# Maximum deflection of Au ions by Al atoms

## Problem

Au ions of mass $m_1$ = 196.97 amu and laboratory energy $E_0$ = 100 keV strike free Al atoms of mass $m_2$ = 26.98 amu at rest. The motion is nonrelativistic. Find:

1. the largest laboratory deflection in an elastic collision, and the ion's energy there;
2. the centre-of-mass (CM) angles and the laboratory energies of ions elastically scattered to $\theta_L$ = 5°;
3. the laboratory cross section at that angle, for an assumed isotropic model with $d\sigma/d\Omega$ = 0.01 Å²/sr in the CM frame;
4. the largest deflection if the collision absorbs an assumed excitation energy of 2 keV.

## Result

Consider $1+2\to3+4$ with total mass $M=m_1+m_2=m_3+m_4$, CM energy $E=m_2E_0/M$ and energy release $Q>-E$. The CM and laboratory angles of particle 3, measured from the beam and lying in $[0,\pi]$, obey

$$\tan\theta_L=\frac{\sin\theta}{\cos\theta+g},\qquad g=\sqrt{\frac{m_1m_3E}{m_2m_4(E+Q)}}.$$

Elastic scattering has $g=m_1/m_2$. Each CM angle leading to $\theta_L$ contributes $J\,d\sigma/d\Omega$ to $d\sigma/d\Omega_L$, where

$$J=\frac{D^{3/2}}{|1+g\cos\theta|},\qquad D=1+2g\cos\theta+g^2.$$

For $g>1$ the deflection cannot exceed $\theta_{L,\max}=\arcsin(1/g)$, and two branches contribute at each smaller angle.

## Derivation

**Angle map.** The centre of mass moves with velocity $\mathbf V$, and particle 3 leaves it with relative velocity $\mathbf u$. Conservation of momentum and energy gives

$$V^2=\frac{2m_1E}{m_2M},\qquad u^2=\frac{2m_4(E+Q)}{m_3M},$$

so $V/u=g$. The laboratory velocity $\mathbf v_L=\mathbf V+\mathbf u$ has components

$$v_L\cos\theta_L=u(\cos\theta+g),\qquad v_L\sin\theta_L=u\sin\theta.$$

Their ratio is the angle map, and their squares add to $v_L^2=u^2D$. An elastically scattered ion therefore has energy $E'=E_0D/(1+g)^2$.

**Jacobian.** Both frames count the same particles and share the azimuth, so $J=|d\cos\theta/d\cos\theta_L|$. Differentiating $\cos\theta_L=(\cos\theta+g)/\sqrt D$ gives

$$\frac{d\cos\theta_L}{d\cos\theta}=\frac{1+g\cos\theta}{D^{3/2}},$$

which proves the formula for $J$.

**Branches.** The component equations imply $\sin(\theta-\theta_L)=g\sin\theta_L$. For $g>1$ the forward component is positive, so $\theta_L<\pi/2$, and $g\sin\theta_L\le1$ sets the maximum. Below it there are two solutions,

$$\theta_+=\theta_L+\arcsin(g\sin\theta_L),\qquad \theta_-=\theta_L+\pi-\arcsin(g\sin\theta_L).$$

They merge at the maximum, where $\cos\theta=-1/g$ and $D=g^2-1$.

With $S=\sqrt{1-g^2\sin^2\theta_L}$, projecting $\mathbf v_L=\mathbf V+\mathbf u$ on the directions of $\mathbf v_L$ and $\mathbf u$ gives $\sqrt D=g\cos\theta_L\pm S$ and $1+g\cos\theta=\pm S\sqrt D$. Hence

$$J_\pm=\frac{(g\cos\theta_L\pm S)^2}{S}.$$

## Solution

**1.** The mass ratio is $g$ = 7.301, so $\theta_{L,\max}$ = **7.87°**, reached at $\theta$ = 97.9°. The ion retains $E'=E_0(g-1)/(g+1)$ = 75.9 keV.

**2.** At $\theta_L$ = 5°, $S$ = 0.771, and the two branches are:

| Branch | CM angle $\theta$ | Energy $E'$ | $J$ |
|---|---|---|---|
| fast (+) | 44.5° | 93.9 keV | 83.9 |
| slow (−) | 145.5° | 61.3 keV | 54.8 |

**3.** Adding the branches, the model gives

$d\sigma/d\Omega_L=(J_++J_-)\,d\sigma/d\Omega$ = **1.39 Å²/sr**.

This cross section diverges as $1/S$ at the maximum angle, but its integral is finite. With $w=\cos\theta_L$ one has $J_++J_-=2\,d(wS)/dw$, and $wS$ runs from 0 at the edge of the cone to 1 on its axis. The cone therefore holds $4\pi\,d\sigma/d\Omega$ = 0.126 Å², the full CM cross section.

**4.** Here $m_3=m_1$, $m_4=m_2$, $E$ = 12.0 keV and $Q$ = −2 keV. Then $g=(m_1/m_2)\sqrt{E/(E+Q)}$ = 7.994, and the cone narrows to $\theta_{L,\max}$ = **7.19°**.

A single maximum, the edge of the cone, separates the fast branch from the slow one when $\theta_L$ is plotted against the CM angle $\theta$ for Au on Al at $E_0$ = 100 keV. The elastic curve peaks at 7.87° and crosses $\theta_L$ = 5° twice, at $\theta_+$ = 44.5° and $\theta_-$ = 145.5°. Absorbing 2 keV lowers the curve and moves the two crossings closer together.

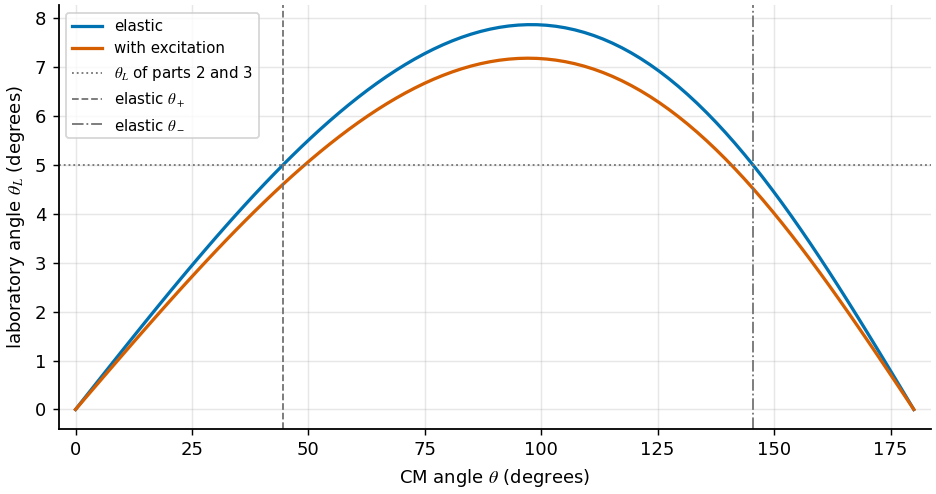

